\paragraph{On ``acid yield''.}
The model solution holds phenothiazine as sensitiser S and N-hydroxyphthalimide triflate as acid generator, at concentration $P$, in acetonitrile. That this pair follows the scheme below is a premise, and all its rate parameters are assumed. The yield $\phi_{\rm acid}$ is the amount of acid formed through S, divided by the amount of photons absorbed by S. Light absorbed by the generator itself, and acid made by that light, are counted in neither amount.

Three events are to be kept apart. A photon absorbed by S produces the reactive excited state S$^*$ with probability $\Phi_*$. The state S$^*$ then either decays by itself or is quenched by a generator molecule. A quenching event gives one acid molecule with probability $\eta$. Both $\Phi_*$ and $\eta$ are taken as independent of $P$, and
\begin{equation}
\phi_\infty=\Phi_*\,\eta>0 .
\label{inf}
\end{equation}
The result to be derived is
\begin{equation}
\frac{1}{\phi_{\rm acid}}=\frac{1}{\phi_\infty}\left[1+\frac{1}{k_q\tau P}\right],
\label{law}
\end{equation}
where $k_q$ is a constant second-order quenching coefficient and $\tau$ is the lifetime of S$^*$ in the same solution without generator.

\paragraph{On ``assume a steady state'': first derivation, by a balance over the exposure.}
No steady state is needed. Let $I(t)$ be the amount of photons absorbed by S per volume and time, with any time profile and a finite total. The population obeys
\begin{equation}
\frac{d[{\rm S}^*]}{dt}=\Phi_* I(t)-\left(\frac1\tau+k_qP\right)[{\rm S}^*].
\label{rate}
\end{equation}
Integrate from the dark solution before the exposure to the dark solution long after it. The population $[{\rm S}^*]$ is zero at both ends, so the left side integrates to zero. With $P$ unchanged during the exposure and $A=\int I\,dt$,
\begin{equation}
\int [{\rm S}^*]\,dt=\frac{\Phi_*A}{1/\tau+k_qP}.
\label{area}
\end{equation}
Acid forms at the rate $\eta k_qP[{\rm S}^*]$. Its total amount per volume is therefore $\eta k_qP$ times the integral in (\ref{area}). Division by $A$ gives
\begin{equation}
\phi_{\rm acid}=\Phi_*\eta\,\frac{k_qP}{1/\tau+k_qP}
=\phi_\infty\frac{k_q\tau P}{1+k_q\tau P}.
\label{yield}
\end{equation}
The reciprocal of (\ref{yield}) is (\ref{law}).

A fading light source shows the balance at work. Write $g=1/\tau+k_qP$ and let $\Phi_*I=I_0e^{-at}$ for $t>0$, with $a\neq g$. The solution that starts from zero is
\begin{equation}
[{\rm S}^*]=I_0\,\frac{e^{-at}-e^{-gt}}{g-a},
\qquad
\int_0^\infty[{\rm S}^*]\,dt=\frac{I_0}{ag}.
\end{equation}
The total production of S$^*$ is $I_0/a$, so the integral is this total divided by $g$, as (\ref{area}) requires. The population is at no stage constant over an interval, yet the yield is that of (\ref{yield}).

\paragraph{On ``the excited state meets a generator'': second derivation, by the fate of one excitation.}
Now follow a single S$^*$ created at $t=0$, without any rate equation for a population. Around it, in a volume $V$, are $N=N_{\rm A}PV$ generator molecules, placed uniformly and independently. Suppose for the moment that S$^*$ does not decay by itself. The constant coefficient $k_q$ then means that a chosen generator molecule has quenched it by time $t$ with probability $k_qt/(N_{\rm A}V)$, for $V$ large enough that this is below 1. The Avogadro constant appears because $k_q$ refers to amounts in moles. The probability that none of the $N$ molecules has done so is
\begin{equation}
\left(1-\frac{k_qt}{N_{\rm A}V}\right)^{N}
=\left(1-\frac{k_qPt}{N}\right)^{N}
\longrightarrow e^{-k_qPt}
\label{poisson}
\end{equation}
as $V$ and $N$ grow at fixed $P$.

Next restore the spontaneous decay. It sets a time limit $t$ that is random, independent of the generator molecules, and distributed with density $e^{-t/\tau}/\tau$. Quenching wins if it comes before this limit. Averaging over the limit gives the probability of quenching,
\begin{equation}
q=\int_0^\infty\frac{e^{-t/\tau}}{\tau}\left(1-e^{-k_qPt}\right)dt
=1-\frac{1}{1+k_q\tau P}
=\frac{k_q\tau P}{1+k_q\tau P}.
\label{q}
\end{equation}
One absorbed photon gives S$^*$ with probability $\Phi_*$, quenching follows with probability $q$, and acid follows with probability $\eta$. Hence $\phi_{\rm acid}=\phi_\infty q$, and its reciprocal is again (\ref{law}).

\paragraph{On ``the lifetime''.}
The $\tau$ in (\ref{law}) is the lifetime at $P=0$. In the presence of generator the lifetime is $\tau_P=\tau/(1+k_q\tau P)$, because the two decay rates add. In terms of $\tau_P$ the yield is $\phi_\infty k_q\tau_PP$. Putting $\tau_P$ in place of $\tau$ in (\ref{law}) would count the quenching twice.

\paragraph{On ``intercept over slope''.}
Plot $1/\phi_{\rm acid}$ against $1/P$. The intercept is $1/\phi_\infty$ and the slope is $1/(\phi_\infty k_q\tau)$, so
\begin{equation}
\frac{\text{intercept}}{\text{slope}}=k_q\tau .
\label{ratio}
\end{equation}
The unknown $\phi_\infty$ cancels. A common scale error in all yields cancels too, since it multiplies intercept and slope alike. The plot gives the product $k_q\tau$; to obtain $k_q$, a separate value of $\tau$ is needed. The inverse ratio, slope over intercept, is the concentration at which $\phi_{\rm acid}=\phi_\infty/2$.

For numbers, take an assumed lifetime $\tau=1000$ ns, an assumed limiting yield $\phi_\infty=0.4$, an assumed reaction distance $R=0.7$ nm and an assumed diffusion coefficient $D=2$ nm$^2$/ns. With the diffusive coefficient $k_q=4\pi N_{\rm A}RD$, derived in the next comment, $k_q\tau=10.6$ m$^3$/mol. The law then gives $\phi_{\rm acid}=0.139$ at $P=0.05$ mol/m$^3$ and $0.336$ at $P=0.5$ mol/m$^3$. The line through these two points has intercept $2.50$ and slope $0.236$ mol/m$^3$, and their ratio returns the value of $k_q\tau$ put in. Half the limiting yield is reached at $0.0944$ mol/m$^3$.

Three straight lines leave the common intercept $1/\phi_\infty$, and the longer the lifetime, the smaller the slope. They show $1/\phi_{\rm acid}$ from (\ref{law}) against $1/P$ for the assumed $\tau$, for half of it and for twice it, with $\phi_\infty=0.4$, $R=0.7$ nm and $D=2$ nm$^2$/ns held fixed. The markers on the middle line are the two yields just computed.

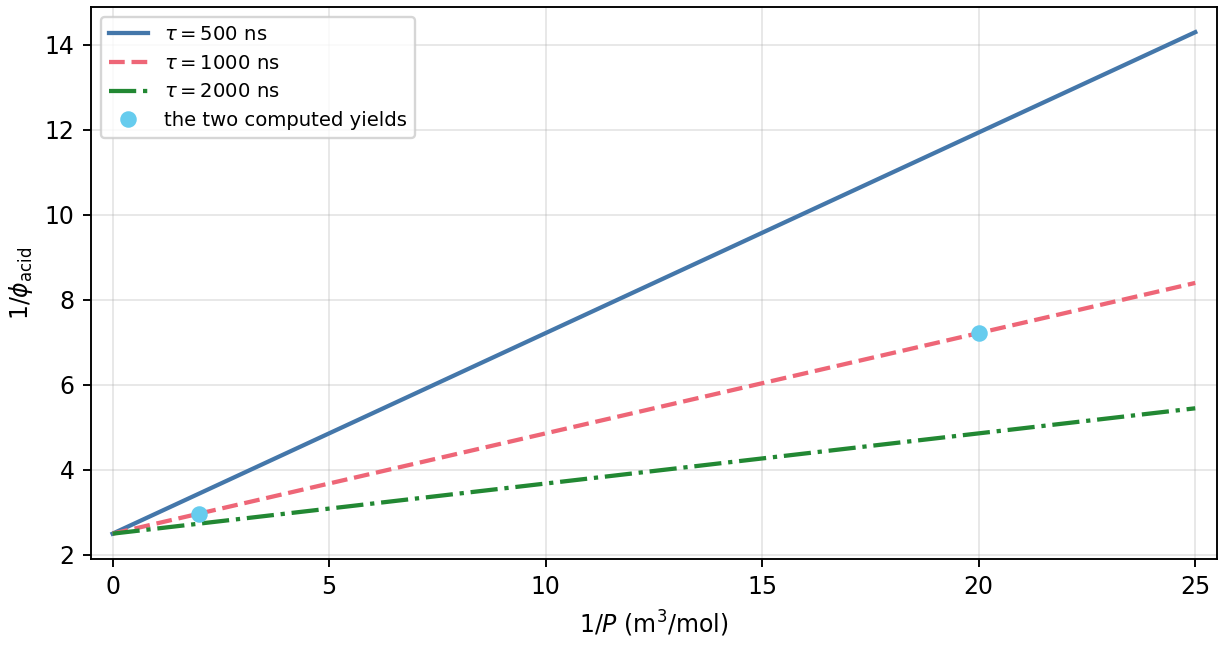

\paragraph{On ``diffusive quenching''.}
Diffusion does not supply a constant coefficient from the first instant. Hold S$^*$ fixed, let the generator molecules diffuse independently with coefficient $D$, and let each react at once on reaching the distance $R$. They start uniformly distributed outside $R$. Their concentration relative to the bulk, at distance $\rho$, is
\begin{equation}
c(\rho,t)=1-\frac{R}{\rho}\,{\rm erfc}\!\left(\frac{\rho-R}{\sqrt{4Dt}}\right),
\end{equation}
which satisfies the diffusion equation, vanishes at $\rho=R$ and tends to 1 for $t\to0$ at every $\rho>R$. The inward flow through the sphere of radius $R$ gives
\begin{equation}
k(t)=4\pi N_{\rm A}R^2D\left.\frac{\partial c}{\partial\rho}\right|_{R}
=k_q\left(1+\frac{R}{\sqrt{\pi Dt}}\right),
\qquad k_q=4\pi N_{\rm A}RD .
\label{smol}
\end{equation}
The constant $k_q$ is the long-time limit. The second derivation shows what the transient term does: in (\ref{poisson}), $k_qt$ is replaced by $\int_0^tk(t')\,dt'$. With $u=t/\tau$, $x=k_q\tau P$ and $r=R/\sqrt{D\tau}$,
\begin{equation}
q=1-\int_0^\infty \exp\!\left[-u-x\left(u+2r\sqrt{u/\pi}\right)\right]du .
\label{trans}
\end{equation}
For $r\to0$ at fixed $x$ this returns (\ref{q}). For small $P$, expansion to first order in $x$ gives
\begin{equation}
\frac{q}{x}\to\int_0^\infty e^{-u}\left(u+2r\sqrt{u/\pi}\right)du=1+r .
\end{equation}
At low concentration the condition for (\ref{law}) is thus $R\ll\sqrt{D\tau}$: the generator must be able to diffuse over many reaction distances within one lifetime.

In the model above, $1+r=1.016$. If the two yields are computed from (\ref{trans}) instead of (\ref{law}), the line through them gives an intercept over slope of $10.7$ m$^3$/mol. This is larger than the true $k_q\tau$ by $1.3$ per cent.

\paragraph{On what each derivation assumes.}
Both take $\Phi_*$, $\eta$, $\tau$ and $k_q$ as independent of $P$, a single reactive excited state, $P$ unchanged by the exposure, and no loss of acid before it is counted. Both also leave out generator molecules already in contact with S when it absorbs.

\begin{itemize}
\item \emph{The balance} assumes a population described by a smooth concentration, with loss linear in $[{\rm S}^*]$; two excited molecules do not destroy each other. It assumes a finite exposure that begins and ends in the dark. It needs neither a particular light profile nor a picture of how the molecules meet.
\item \emph{The single excitation} assumes an exponentially distributed lifetime, generator molecules that are uniformly placed and act independently, and a volume large enough for the limit in (\ref{poisson}). Different excitations do not compete for the same generator molecule. It needs no population equation and no light profile, and it carries over to a time-dependent coefficient through (\ref{trans}).
\end{itemize}